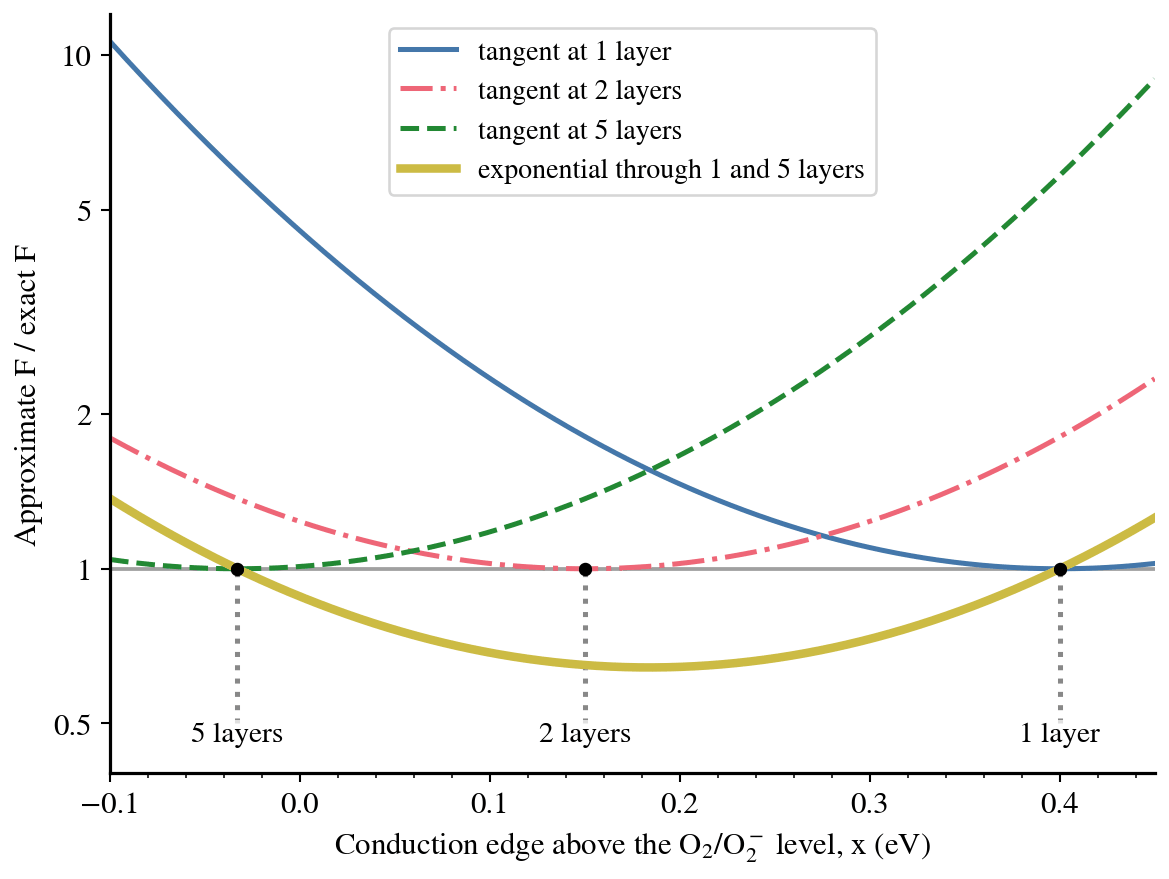

This type of figure tests an approximation by dividing it by the exact result. Here the exact quantity is $F(x)$, the thermally averaged overlap between electrons in the conduction band of phosphorene and the empty levels of O₂ in water. It comes from a classical Marcus–Gerischer model at room temperature. The approximations are single exponentials in the edge height $x$, and the black points mark the model's edges for three thicknesses.

**1. Separate what was chosen from what was given.** The vertical axis is logarithmic, so each curve shows

$$\ln\frac{F_\text{approx}}{F}=(\text{straight line in }x)-\ln F(x).$$

The fitting recipe controls only the straight line. Its prefactor shifts a curve up or down, and its exponent tilts it. The curvature comes entirely from $\ln F$, so at any given $x$ all four curves bend equally. They are one bowl, shifted and tilted.

**2. Identify the recipe from its contact with 1.** A tangent matches both value and slope at one point, so its curve touches the grey line there without crossing. The yellow exponential matches two values and no prescribed slope, so it crosses the line twice. Between the crossings it underestimates $F$; outside them it overestimates. At the bottom of the yellow bowl, the fitted and exact logarithmic slopes agree, although the values differ most within the fitted interval.

**3. Turn the bowl into an energy scale.** Well below the Marcus maximum, $\ln F$ is nearly a parabola, and a tangent used at a distance $s$ from its contact point is wrong by about

$$\frac{F_\text{approx}}{F}\approx\exp\!\left(\frac{s^2}{4\lambda k_BT}\right),$$

where $\lambda$ is the reorganisation energy and $k_BT=0.0257$ eV. Follow the salmon curve from its contact at two layers to the one-layer position, a distance of 0.25 eV. The ratio there is about 1.8, so

$$4\lambda k_BT\approx\frac{0.25^2}{\ln 1.8}\approx0.106\ \text{eV}^2,$$

which gives $\lambda\approx1.0$ eV, the value put into the model. The error curve has returned a physical parameter of the exact function.

The same formula sets a working range. For an error of at most 10 percent,

$$|s|\lesssim\sqrt{0.106\ln1.1}\approx0.10\ \text{eV}.$$

Moving the contact point moves this window but hardly changes its width. A larger $\lambda$ or a higher temperature would widen it.

**4. Compare the two recipes over the same interval.** Let $D$ be the distance between the one- and five-layer edges. A tangent at one end has to reach across all of $D$. The exponential through both ends is worst near the middle, where its logarithmic error is $-D^2/(16\lambda k_BT)$. That is one quarter of the tangent's error at the far end, with the opposite sign.

Check this on the figure. Read the lowest ratio on the yellow curve, call it $r$, and calculate $r^{-4}$. Then go to the five-layer position and read the blue curve. The green curve at the one-layer position gives a second test. The agreement shows how close $\ln F$ is to a parabola over this range.

There is a third check: the blue and green curves cross almost directly above the yellow minimum, at a height close to $1/r$.

**5. Adjust the remaining setting.** Suppose you want one exponential for the whole interval, with the smallest possible worst-case factor. Keep the yellow curve's exponent and multiply its prefactor by $1/\sqrt r$. On the figure, this slides the yellow curve upwards by half its depth. The result is about 25 percent too high at both ends and 20 percent too low near the middle: the same factor in each direction. The price is that neither end point is now exact.

So the choice of recipe follows from the task. Use a tangent for small edge shifts around a known sample, two matched values for interpolation, and the shifted version for a uniform error bound.

**6. Keep the ratio attached to its quantity.** These errors apply to $F$, not to the full thickness dependence of the reaction rate. Adding layers also reduces the electron's weight on the wet face and brings in higher subbands. If you draw an exponential through rates for one and five layers instead, its exponent absorbs those changes too, and it no longer measures the slope of $\ln F$ alone.